The nonrelativistic limit of a single jj configuration: p² with J = 0

A four-component self-consistent field state is built from spinors of definite j. For two p electrons with total angular momentum J = 0, the simplest such state places both electrons in the p₁/₂ subshell. We show that this state does not become the nonrelativistic ground term ³P when the speed of light tends to infinity. It becomes a fixed mixture of ³P₀ and ¹S₀, and its energy stays above that of ³P by one fifth of the Slater integral F². Adding the configuration (p₃/₂)² restores the limit and gives a 2 × 2 matrix that connects LS coupling with jj coupling.

1. Premises and conventions

We use Hartree atomic units and treat the speed of light c as a parameter, with physical value c₀ = 137.036. The subscripts 1 and 2 label the electrons, n is the unit vector along the position r, σ is the vector of Pauli matrices, and a prime denotes d/dr.

Premise 1 (Hamiltonian). Two electrons move outside a frozen core of closed s shells. The nucleus and core act through a local central potential V(r) that does not depend on c. With the rest energy subtracted, the Dirac–Coulomb Hamiltonian is

H = h(1) + h(2) + 1/r₁₂,   h = c α·p + (β − 1)c² + V(r),   (1)

where α and β are the Dirac matrices in the standard representation.

Premise 2 (spinors). The one-electron functions have the upper and lower components

ψ(κ,m) = (1/r) ( u(r) Ω(κ,m), i v(r) Ω(−κ,m) ),   ∫(u² + v²) dr = 1.   (2)

The normalized spin-angular functions obey σ·l Ω(κ,m) = −(κ + 1) Ω(κ,m). Their phases are such that Ω(−κ,m) = −(σ·n) Ω(κ,m) and Ω(−1,m) = χ(m)/√(4π), where χ(½) = ↑ and χ(−½) = ↓. The p₁/₂ subshell has κ = +1 and will carry the label a; the p₃/₂ subshell has κ = −2 and the label b. Both are orthogonal to the core spinors, κ = −1, by angular symmetry.

For each of the two values of κ, the radial functions are the lowest bound electronic solution of the radial Dirac equations

(U − ε)u + c(−v′ + κv/r) = 0,
c(u′ + κu/r) − (2c² + ε − U)v = 0.   (3)

The local potential U(r) is the same for both subshells and is no more singular than 1/r. It may be prescribed or self-consistent. We assume that U, ε and u have limits as c → ∞ and that these limits may be taken under the derivatives and integrals below.

Premise 3 (state space). The two-electron states are antisymmetric combinations of products of these six spinors. A configuration state function (CSF) is such a combination with definite subshell occupations, definite J and definite projection of J.

For a normalized radial function u, the Slater integrals are

Fᵏ = ∫∫ u(r₁)² u(r₂)² (r_<)ᵏ/(r_>)ᵏ⁺¹ dr₁ dr₂,   (4)

where r_< and r_> are the smaller and the larger of r₁ and r₂. The superscript on F is a label, not a power. We abbreviate

g = F²/5.

The integrand in (4) is nonnegative and does not vanish identically, so g > 0.

2. The spinors for large c

The second of equations (3) gives the lower radial function in terms of the upper one:

v = (K/c)(u′ + κu/r),   K = c²/(2c² + ε − U).

Insert this in the first equation and differentiate the product. The two terms proportional to Kκu′/r cancel, which leaves

K[−u″ + κ(κ + 1)u/r²] − K′(u′ + κu/r) + Uu = εu.   (5)

At fixed r the expansion of K in 1/c² is

K = 1/2 − (ε − U)/(4c²) + …,   K′ = U′/(4c²) + … .

For c → ∞, therefore, K tends to 1/2, K′ tends to zero and v vanishes as 1/c. The product κ(κ + 1) equals 2 for both κ = +1 and κ = −2, so both subshells obey the same limiting equation,

−u″/2 + u/r² + Uu = εu.   (6)

This is the radial Schrödinger equation for l = 1. Its lowest solution is unique up to a sign, which we choose alike for a and b. Hence u_a and u_b tend to one function, called u from here on, and each spinor tends to the two-component function u(r) Ω(κ,m)/r. The angular factor Ω(κ,m) contains no c. The limit removes the difference between the two radial functions, but each electron keeps its value of j.

The operator h differs from the Dirac operator of (3) by V − U. Its expectation value in subshell a is thus

I_a = ε_a − ∫(U − V)(u_a² + v_a²) dr,

and likewise for b. By (6) and one integration by parts, both have the limit

I[u] = ∫[(u′)²/2 + u²/r² + Vu²] dr.   (7)

We shall also need the splitting of ε_a and ε_b at order 1/c². In (5), write

−K′κu/r = −(κ + 1)K′u/r + K′u/r.

The first term on the right is then the one term of order 1/c² in (5) that distinguishes the subshells. The remaining terms of that order contain κ(κ + 1), the limiting ε and functions common to a and b, and they shift both levels equally. First-order perturbation theory with the function u gives

ε = ε₀ − (κ + 1)ζ/2,   ζ = [1/(2c²)] ∫ u² (U′/r) dr,   (8)

where ε₀ includes the common shift. For a Coulomb singularity of U the integral converges, because u behaves as r² at the origin. Explicitly,

ε_a = ε₀ − ζ,   ε_b = ε₀ + ζ/2.   (9)

We take U to increase with r, so that the spin–orbit parameter ζ is positive. It vanishes as 1/c².

3. The single configuration at arbitrary c

The p₁/₂ subshell has two spinors, m = ±½. The configuration (p₁/₂)² is therefore one determinant, a closed subshell with J = 0. We call this CSF A.

Its energy can be found without expanding in 1/c. The lower component of a p₁/₂ spinor contains χ(m)/√(4π), and the upper component contains −(σ·n)χ(m)/√(4π). Since σ·n is Hermitian and (σ·n)² = 1, the product of two such spinors at one point is

ψ(1,m)† ψ(1,m′) = δ(m,m′) ρ(r)/(4πr²),   ρ = u_a² + v_a²,   (10)

with δ(m,m′) the Kronecker symbol. By the Slater–Condon rules, the energy of a two-electron determinant is the sum of the two one-electron energies and the direct integral, minus the exchange integral. The exchange integral is built from the product (10) with m ≠ m′, and so it vanishes. The direct integral is the repulsion of two spherical charge distributions. To evaluate it, use the multipole expansion

1/r₁₂ = Σₖ [(r_<)ᵏ/(r_>)ᵏ⁺¹] Pₖ(t),   t = n₁·n₂,   (11)

in which Pₖ is a Legendre polynomial. Every term with k > 0 averages to zero over spherical distributions, and we obtain

E_A(c) = 2I_a + ∫∫ [ρ(r₁)ρ(r₂)/r_>] dr₁ dr₂.   (12)

Now make (12) stationary with respect to u_a and v_a at fixed norm. The double integral is symmetric in the two densities, so its variation is 2∫Y δρ dr, where

Y(r₁) = ∫ [ρ(r₂)/r_>] dr₂.

The factor 2 matches the factor in 2I_a. The Dirac–Hartree–Fock equations for A are thus equations (3) with U = V + Y, which is a local potential of the kind admitted in Premise 2.

As c → ∞, ρ tends to u², and (12) becomes

E_A[u] = 2I[u] + F⁰[u].   (13)

The quadrupole integral F² does not appear. To see what this implies, we must compare A with the nonrelativistic terms.

4. The two states with J = 0

In the limit, every state of p² is the common factor u(r₁)u(r₂)/(r₁r₂) times a function Φ of the two directions and the two spins. The radial factor is symmetric under exchange of the electrons, so Φ is antisymmetric. There are 15 independent functions of this kind, and they can be classified in two ways.

In LS coupling, two orbital momenta l = 1 coupled to L have the exchange symmetry (−1)ᴸ. The spin singlet is antisymmetric and the triplet is symmetric. The allowed terms are ¹S, ³P and ¹D, with the levels ¹S₀, ³P₀, ³P₁, ³P₂ and ¹D₂.

In jj coupling, two equal half-integer momenta j form an antisymmetric state when J is even. Thus (p₁/₂)² has J = 0 and (p₃/₂)² has J = 0 and 2. The configuration p₁/₂p₃/₂ has J = 1 and 2.

Both lists contain two states with J = 0 and one level with J = 1. Let B denote the CSF (p₃/₂)² with J = 0. In the limit, the pair A, B and the pair ³P₀, ¹S₀ are two orthonormal bases of the same plane. We find the rotation between them by constructing the functions.

Let χ₀ = (↑↓ − ↓↑)/√2 be the spin singlet, and let q = n₁ × n₂, so that |q|² = 1 − t². The average over both directions of a function of t is

⟨f⟩ = (1/2) ∫ f(t) dt,   with t from −1 to 1.

In particular ⟨t²⟩ = 1/3 and ⟨1 − t²⟩ = 2/3. Define

Φ_S = √3 t χ₀/(4π),
Φ_T = √(3/2) i(σ₁·q) χ₀/(4π).   (14)

Each is linear in n₁ and in n₂, so each electron has l = 1. In Φ_S, the scalar t has L = 0 and multiplies a singlet. This function is ¹S₀.

To identify Φ_T, note that the singlet is annihilated by the total spin:

σ₂χ₀ = −σ₁χ₀.   (15)

Hence σ₁χ₀ = (σ₁ − σ₂)χ₀/2. Both σ₁ − σ₂ and χ₀ change sign under exchange, so the three components of σ₁χ₀ are symmetric spin functions and have S = 1. The vector q has L = 1. The scalar product of the two is unchanged by a joint rotation of positions and spins and has J = 0. Thus Φ_T is ³P₀. Both functions are normalized, as follows from the two averages above and from (σ₁·q)² = 1 − t².

Next consider A. Order the determinant with m = −½ first and m = +½ second, which fixes its overall sign. Each limiting spinor carries the factor −(σ·n)/√(4π) in front of its spin function, so

Φ_A = −(σ₁·n₁)(σ₂·n₂) χ₀/(4π).

By (15), σ₂ acting on the singlet can be replaced by −σ₁. The Pauli identity (σ·n₁)(σ·n₂) = n₁·n₂ + iσ·(n₁ × n₂) then gives

Φ_A = [t + iσ₁·q] χ₀/(4π).

The two terms are multiples of the functions (14). Reading off the coefficients,

Φ_A = √(2/3) Φ_T + √(1/3) Φ_S.   (16)

The function Φ_B is the unit vector in the same plane that is orthogonal to Φ_A. We choose its phase so that

Φ_B = −√(1/3) Φ_T + √(2/3) Φ_S.   (17)

The coefficients in (16) are pure numbers. They contain neither c nor the potential nor the radial function. The limit of (p₁/₂)² is two thirds ³P₀ and one third ¹S₀, whatever orbital is used. The operators L² and S² both have the eigenvalue 2 on Φ_T and 0 on Φ_S, so both have the expectation value 4/3 in Φ_A. The limiting state is an eigenfunction of neither, although both commute with the nonrelativistic Hamiltonian.

5. Energies in the limit

The operator h conserves κ and m, and its expectation value tends to I for both subshells. The one-electron part of H therefore tends to 2I times the unit matrix. In the matrix elements of 1/r₁₂, the lower components enter through products of two functions v and drop out as 1/c². It remains to evaluate 1/r₁₂ between the limiting functions.

Take the scalar products in spin space at fixed directions. With P₂(t) = (3t² − 1)/2, equations (14) give

(4π)² Φ_S†Φ_S = 3t² = 1 + 2P₂(t),
(4π)² Φ_T†Φ_T = (3/2)(1 − t²) = 1 − P₂(t),
Φ_S†Φ_T = 0.   (18)

The last line holds because singlet and triplet spin functions are orthogonal. Multiply (18) by the expansion (11) and integrate. Different Legendre polynomials are orthogonal, and ⟨Pₖ²⟩ = 1/(2k + 1). A constant 1 in (18) therefore contributes F⁰, and each unit of P₂ contributes F²/5 = g. The energies of ³P and ¹S are

E_T[u] = 2I + F⁰ − g,   E_S[u] = 2I + F⁰ + 2g,   (19)

and the two states are not coupled. The triplet lies lower, by 3g.

The corresponding products for the CSFs follow from (16), (17) and (18):

(4π)² Φ_A†Φ_A = (2/3)(1 − P₂) + (1/3)(1 + 2P₂) = 1,
(4π)² Φ_B†Φ_B = (1/3)(1 − P₂) + (2/3)(1 + 2P₂) = 1 + P₂,
(4π)² Φ_A†Φ_B = (√2/3)[(1 + 2P₂) − (1 − P₂)] = √2 P₂.

By the same rule, the matrix elements of the repulsion are

⟨A|1/r₁₂|A⟩ = F⁰,
⟨B|1/r₁₂|B⟩ = F⁰ + g,
⟨A|1/r₁₂|B⟩ = √2 g.   (20)

The first of these reproduces (13), which was obtained from the four-component determinant without any recoupling. Subtracting (19) from (13) gives the central result for a common radial function:

E_A[u] − E_T[u] = g = F²/5.   (21)

The angular densities show where this energy comes from. In ³P₀ the density 1 − P₂ vanishes when the two electrons lie on one line through the nucleus, where P₂ is largest, and the quadrupole part of the repulsion is negative. In A the density is independent of the angle between the electrons, and that lowering is absent. Moreover, the coupling √2 g between A and B is electrostatic and survives as c → ∞, while the spin–orbit splitting between them disappears.

6. Self-consistency does not remove the error

Equation (21) compares two states with the same u. Separate self-consistent calculations for A and for ³P give different radial functions, so we must ask whether relaxation can close the gap.

Premise 4 (minima). The functionals E_A[u] and E_T[u] attain their minima over the same class of normalized radial functions, at u_A and u_T respectively, and the optimized four-component solution for A tends to u_A.

When the class contains all admissible radial functions, E_T[u_T] is the restricted Hartree–Fock energy of ³P in the potential V. The argument below holds equally for a smaller class. The error of the optimized single configuration in the limit is

Δ = E_A[u_A] − E_T[u_T].

Since u_T minimizes E_T, and since (21) holds for every u,

E_T[u_T] ≤ E_T[u_A] = E_A[u_A] − g[u_A].

Since u_A minimizes E_A,

E_A[u_A] ≤ E_A[u_T] = E_T[u_T] + g[u_T].

Together these inequalities give

0 < g[u_A] ≤ Δ ≤ g[u_T].   (22)

The error lies between the values of F²/5 for the two optimized orbitals and cannot vanish. Suppose that a relativistic correction is defined as the four-component energy of A minus the nonrelativistic energy of ³P. By (22) this difference tends to Δ instead of zero as c → ∞. It contains an electrostatic contribution that is unrelated to relativity.

7. The two-configuration matrix at finite c

We now admit both A and B and restore the spin–orbit splitting. Write the Hamiltonian (1) as the sum of the two Dirac operators with potential U and the residual interaction

1/r₁₂ − [U(r₁) − V(r₁)] − [U(r₂) − V(r₂)].

Premise 5 (intermediate coupling). The eigenvalues of the Dirac operators are kept through order 1/c², as in (9). The matrix of the residual interaction is given its value at c → ∞. The potential U is held fixed.

This premise defines the model used from here on, in which ζ and g are the two parameters. The Dirac operators contribute 2ε₀ − 2ζ to A and 2ε₀ + ζ to B, and they do not couple the two CSFs. The terms in U − V contribute the same constant to both diagonal elements. We measure energies from

E₀ = 2ε₀ − 2∫(U − V)u² dr + F⁰,

which tends to 2I + F⁰ as c → ∞. With (20), the matrix M of H − E₀ in the basis A, B has the elements

M_AA = −2ζ,
M_BB = ζ + g = ζ + F²/5,
M_AB = M_BA = √2 g = √2 F²/5.   (23)

Reversing the phase of either CSF reverses the sign of M_AB and leaves its modulus and the eigenvalues unchanged.

The trace of M is g − ζ and its determinant is −2(ζ² + gζ + g²). The secular equation is thus

E² − (g − ζ)E − 2(ζ² + gζ + g²) = 0,

with the roots

E± = (g − ζ ± D)/2,   D = √(9g² + 6gζ + 9ζ²).   (24)

The same operator can be written in the LS basis. Inverting (16) and (17) gives

Φ_T = √(2/3) Φ_A − √(1/3) Φ_B,
Φ_S = √(1/3) Φ_A + √(2/3) Φ_B.

The electrostatic part is diagonal in this basis, by (19). The spin–orbit part, with the values −2ζ on A and ζ on B, has the element (2/3)(−2ζ) + (1/3)ζ = −ζ on Φ_T and (1/3)(−2ζ) + (2/3)ζ = 0 on Φ_S. Its element between them is (√2/3)(−2ζ − ζ) = −√2 ζ. Therefore

M_TT = −g − ζ,   M_SS = 2g,   M_TS = −√2 ζ.   (25)

In the jj basis the repulsion mixes the states; in the LS basis the spin–orbit interaction does.

To find the composition of the lower state, observe that the matrix (E₊ − M)/D gives 1 on the lower eigenvector and 0 on the upper one. It is the projector on the lower state, and its diagonal elements are the weights of the basis states. From (23) and (25), the weights of B and of ¹S₀ are

w_B = (1/2)[1 − (g + 3ζ)/D],
w_S = (1/2)[1 − (3g + ζ)/D].   (26)

The weights of A and of ³P₀ are 1 − w_B and 1 − w_S.

8. From LS coupling to jj coupling

For small ζ/g, write D² = (3g + ζ)² + 8ζ² and expand the root. To second order in ζ,

E₋ = −g − ζ − 2ζ²/(3g) + …,
E₊ = 2g + 2ζ²/(3g) + …,
w_S = 2ζ²/(9g²) + … .   (27)

At ζ = 0 the roots are the term energies (19), and the lower state is pure ³P₀. The two-configuration energy then equals E_T[u] for every common radial function u, so optimizing that function gives E_T[u_T]. This is the correct nonrelativistic limit. It is reached with w_B = 1/3: the second configuration retains a third of the weight when relativity is switched off.

For small g/ζ, write instead D² = (3ζ + g)² + 8g². To second order in g,

E₋ = −2ζ − 2g²/(3ζ) + …,
E₊ = ζ + g + 2g²/(3ζ) + …,
w_B = 2g²/(9ζ²) + … .   (28)

The eigenstates now approach A and B, which is jj coupling. Between the two limits, (26) gives w_B − w_S = (g − ζ)/D. The lower state is therefore closer to ³P₀ than to A when ζ < g, and closer to A when ζ > g.

At fixed orbitals, the single configuration lies above the lower root by

δ = M_AA − E₋ = [D − (g + 3ζ)]/2.   (29)

This is positive because D² exceeds (g + 3ζ)² by 8g². Differentiating (29) at fixed g, with dD/dζ = 3(g + 3ζ)/D, gives

dδ/dζ = −3w_B < 0.

The error of the single configuration is thus largest in the nonrelativistic limit, where it equals g. It falls steadily with increasing ζ and behaves as 2g²/(3ζ) for large ζ/g.

Two further consequences follow. First, subtracting the limiting error g from the energy of A does not repair its dependence on ζ. The shifted energy is −g − 2ζ, whereas (27) begins with −g − ζ. For small ζ/g the single configuration gives twice the spin–orbit lowering of the two-configuration state.

Second, the single configuration can reverse the order of the levels. There is one level with J = 1, so the CSF p₁/₂p₃/₂ with J = 1 must tend to ³P₁. The repulsion is invariant under separate rotations of positions and spins, so it has the same value F⁰ − g in all states of ³P. The spin–orbit energy of this CSF is −ζ + ζ/2 by (9). Measured from E₀, its energy is

E(J=1) = −g − ζ/2.

Its distances from the two descriptions of the lowest J = 0 level are

E(J=1) − E₋ = (D − 3g)/2,
E(J=1) − M_AA = 3ζ/2 − g.   (30)

The first is positive for every ζ > 0 and begins as ζ/2. The second is negative whenever ζ < 2g/3. In that range, one CSF per level places J = 1 below J = 0, opposite to the order obtained in the full p² space.

How large must ζ be before the single configuration describes the lowest level well? The plot shows E₋, M_AA and E(J=1), measured from E₀ in units of g, against ζ/g at fixed orbitals. The gap δ between M_AA and E₋ equals g in the nonrelativistic limit ζ = 0 and is still 0.20 g at ζ = 3g; M_AA drops below the J = 1 level only beyond ζ = 2g/3, whereas E₋ lies below it for every ζ > 0.

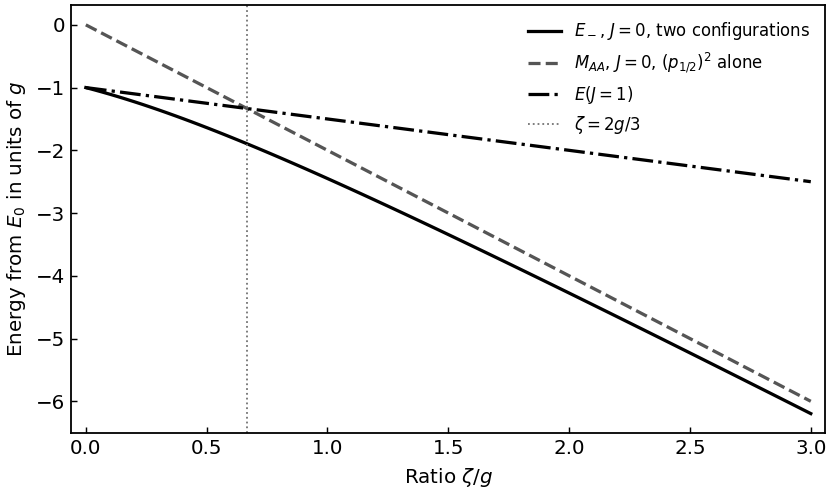

9. Numerical illustration: carbon 2p²

We model the nucleus and the 1s²2s² core of carbon by V = −Z/r, with an assumed effective charge Z = 3.5. All numbers below belong to this model. The spinors are generated by U = −η/r, and the charge η is the variational parameter. The lowest solution of (6) is then

u = η² √(η/24) r² exp(−ηr/2).

Its integrals follow from ∫xⁿ exp(−λx) dx = n!/λⁿ⁺¹, taken from zero to infinity. The kinetic energy, including the centrifugal term, is η²/8. The averages of 1/r and 1/r³ are η/4 and η³/24. Equations (7) and (8) become

I = η²/8 − Zη/4,   ζ = η⁴/(48c²).   (31)

In (4), the regions r₁ < r₂ and r₂ < r₁ contribute equally. With x = ηr_< and y = ηr_>,

Fᵏ = (η/288) ∫ dx x⁴⁺ᵏ exp(−x) ∫ dy y³⁻ᵏ exp(−y),

where y runs from x to infinity and x from zero to infinity. The inner integral is (x³ + 3x² + 6x + 6)exp(−x) for k = 0 and (x + 1)exp(−x) for k = 2. The outer integration gives

F⁰ = 93η/512,   F² = 45η/512,   g = 9η/512.   (32)

The limiting energies (13) and (19) are therefore

E_A = η²/4 − Zη/2 + 93η/512,
E_T = η²/4 − Zη/2 + 84η/512.

Setting the derivatives with respect to η to zero gives

η_A = Z − 93/256 = 3.1367,   η_T = Z − 21/64 = 3.1719.

At its own minimum each energy equals −η²/4, so that E_A = −2.4598 hartree and E_T = −2.5152 hartree. Since η_T − η_A = 9/256, their difference is

Δ = (η_T² − η_A²)/4 = (9/512)(η_A + η_T)/2 = 1.509 eV.

The bounds in (22) are g[u_A] = 1.500 eV and g[u_T] = 1.517 eV. For this family of orbitals Δ is their arithmetic mean, and relaxation removes less than one percent of the error g[u_T].

For finite c we fix η = η_T, so that F² = 7.586 eV. At the physical speed of light, (31) gives ζ = 3.06 meV and ζ/g = 0.00201. The table lists the results of (23), (24), (26) and (29) as c is varied. Energies are in meV, and M_AA and E₋ are measured from E₀.

c/c₀ | ζ | M_AA | E₋ | δ | w_B
1/5 | 76.39 | -152.78 | -1596.10 | 1443.32 | 0.3115
1 | 3.06 | -6.11 | -1520.25 | 1514.14 | 0.3324
5 | 0.12 | -0.24 | -1517.31 | 1517.07 | 0.3333
∞ | 0 | 0 | -1517.19 | 1517.19 | 1/3

As c grows, E₋ approaches the ³P energy −g, while M_AA approaches zero and the error δ rises to g. At c = c₀ the error is already within one percent of that limit. The lower state then has a ¹S₀ weight of 9.00 × 10⁻⁷, against the weight 1/3 in the single configuration.

By (30), the two-configuration calculation at c = c₀ places J = 1 above J = 0 by 1.53 meV. With (p₁/₂)² alone, J = 1 falls below J = 0 by 1.51 eV. The interval has the wrong sign and is too large in magnitude by a factor of 990.